## Appendix: A misplaced van der Waals reference plane

The first attempt below is **wrong**: it mixes origins at the jellium edge and at the top atomic plane.

### Conventions

Atomic planes lie at $z=0,-a,-2a,\dots$ Smearing each into a slab of thickness $a$ puts the jellium edge at $h=a/2$. Unprimed quantities refer to the top plane, primed ones to the edge.

An isotropic molecule of polarizability $\alpha$ sits at height $z$, outside the metal's electrons. At zero temperature, without retardation, second-order perturbation theory gives (Gaussian units)

$$V=-\frac{\hbar}{\pi}\int_0^\infty d\xi\,\alpha(i\xi)\int_0^\infty dq\,q^2e^{-2qz}g(q,i\xi),\tag{1}$$

where an applied potential $e^{qz}$ of lateral wavenumber $q$ induces $-g\,e^{-qz}$. For bulk permittivity $\varepsilon(i\xi)$, Feibelman's first-order expansion is

$$g=\beta(1+2q\,d_{\rm IP}),\qquad \beta=\frac{\varepsilon-1}{\varepsilon+1},\qquad d_{\rm IP}=\frac{\varepsilon d_\perp+d_\parallel}{\varepsilon+1}.\tag{2}$$

Here $d_\perp$ is the centroid of the induced charge, and $d_\parallel$ that of the normal derivative of the parallel current. The $q$ integral equals $\beta(1+3d_{\rm IP}/z)/4z^3$, so through order $z^{-4}$

$$V=-\frac{C_3}{(z-Z_0)^3},\qquad C_3=\frac{\hbar}{4\pi}\int_0^\infty\alpha\beta\,d\xi,\qquad Z_0=\langle d_{\rm IP}\rangle,\tag{3}$$

with $\langle f\rangle=(\hbar/4\pi C_3)\int_0^\infty\alpha\beta f\,d\xi$. This $Z_0$ is the Zaremba–Kohn reference plane.

### The wrong attempt

Refer the charge centroid to the lattice: $d_\perp=d_\perp'+h$. In jellium the parallel current follows the ground-state density, and neutrality puts the centroid of its gradient at the edge. Hence set

$$d_\parallel=0\qquad\text{(wrong)},\tag{4}$$

which gives

$$Z_0^{\rm w}=\left\langle\frac{\varepsilon\,(d_\perp'+h)}{\varepsilon+1}\right\rangle\qquad\text{(wrong)}.\tag{5}$$

### The symptom

For a sharp, local surface at the edge, $d_\perp'=0$, and the method of images requires $Z_0=h$. Equation (5) instead gives $h\langle\varepsilon/(\varepsilon+1)\rangle$, which tends to $a/4$ in the dilute limit $\varepsilon\to1$.

Pair summation, applicable in that limit, also contradicts it. An $r^{-6}$ attraction integrated over a plane falls as the inverse fourth power of distance, and the Euler–Maclaurin formula gives

$$\sum_{n=0}^\infty\frac1{(z+na)^4}=\frac1{3az^3}+\frac1{2z^4}+O(z^{-5})=\frac1{3a(z-a/2)^3}+O(z^{-5}).$$

The reference plane lies at $a/2$, twice as high.

### The faulty line and its repair

Equation (4) is at fault: neutrality gives $d_\parallel'=0$, so $d_\parallel=h$. Indeed, substituting $z=z'+h$ in the definition of $g$ yields $g=g'e^{2qh}$, hence $d_{\rm IP}=d_{\rm IP}'+h$. Equation (2) reproduces this when both centroids shift together. Therefore

$$Z_0=h+\left\langle\frac{\varepsilon\,d_\perp'}{\varepsilon+1}\right\rangle,\qquad Z_0-Z_0^{\rm w}=h\left\langle\frac1{\varepsilon+1}\right\rangle.\tag{6}$$

The sharp surface now gives $Z_0=a/2$, independent of $\varepsilon$.

### Size of the error for H₂ on jellium

Assume a model metal with $r_s$ = 2.07 and $\varepsilon=1+\omega_p^2/\xi^2$, with $\hbar\omega_p=\sqrt{3/r_s^3}$ hartree. Then $\omega_s=\omega_p/\sqrt2$ corresponds to 11.2 eV. Assume (111) planes of an fcc lattice with 3 electrons per atom: $a=(16\pi)^{1/3}r_s/\sqrt3$ bohr, so $h$ = 1.17 Å.

For H₂ assume $\alpha=\alpha_0/(1+\xi^2/\omega_0^2)$, with $\alpha_0$ = 0.8 Å³ and $\hbar\omega_0$ = 14 eV. For the surface assume $d_\perp'=d_0/(1+\xi^2/\omega_p^2)$, with $d_0$ = 0.8 Å.

Then $\beta=1/(1+\xi^2/\omega_s^2)$, $\varepsilon d_\perp'/(\varepsilon+1)=d_0\beta$ and $1/(\varepsilon+1)=(1-\beta)/2$. Integration gives

$$C_3=\frac{\hbar\alpha_0\omega_0\omega_s}{8(\omega_0+\omega_s)},\qquad Z_0=h+d_0\frac{\omega_0+2\omega_s}{2(\omega_0+\omega_s)},\qquad Z_0-Z_0^{\rm w}=\frac{h\,\omega_0}{4(\omega_0+\omega_s)}.$$

In this model $C_3$ = 0.622 eV Å³ in both calculations. The reference plane lies 1.74 Å above the top atomic plane; the wrong attempt gives 1.58 Å, too low by 0.16 Å. At $z$ = 6 Å, Eq. (3) gives −8.07 meV, against −7.21 meV with $Z_0^{\rm w}$: the mixed origins weaken the attraction by 11%.

Restoring $d_\parallel=h$ in Eq. (6) raises the reference plane by an amount that depends on the molecule, as the plot of $Z_0$ and $Z_0^{\rm w}$ against $\hbar\omega_0$ shows for fixed $\hbar\omega_s$ = 11.2 eV, $h$ = 1.17 Å and $d_0$ = 0.8 Å. For $\omega_0\ll\omega_s$ the metal screens almost perfectly and the mistake is hidden, both curves tending to $h+d_0$, while for $\omega_0\gg\omega_s$ the gap approaches $h/4$ = 0.29 Å. H₂ lies in the crossover, with a gap of 0.16 Å.

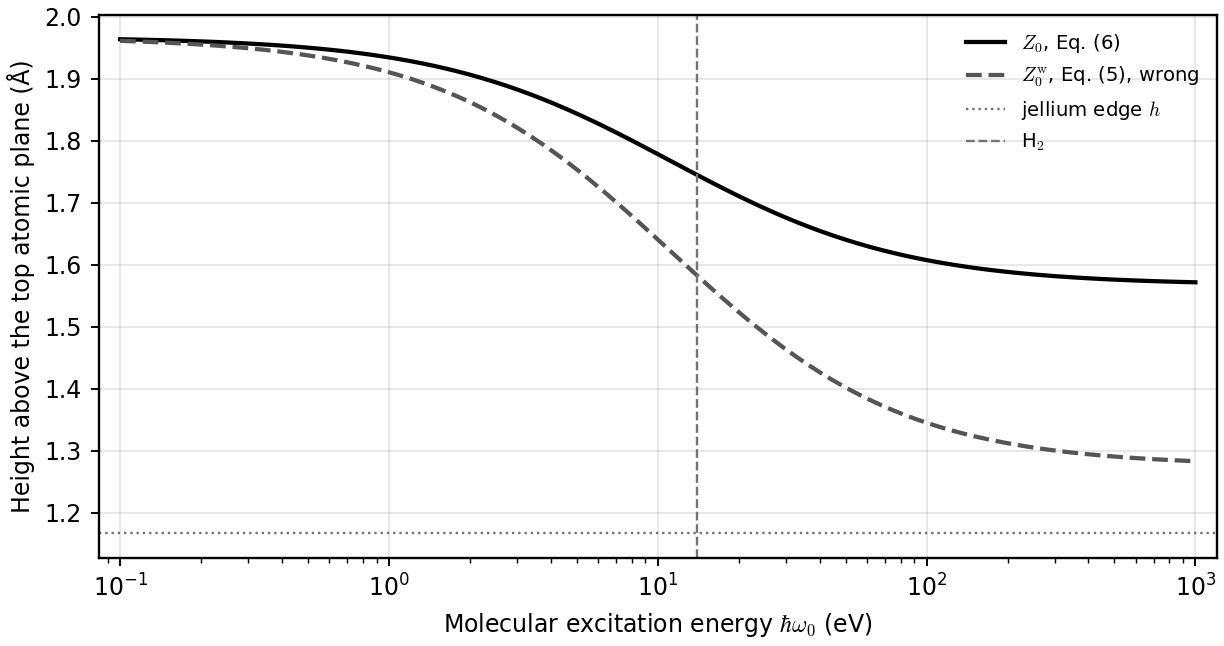

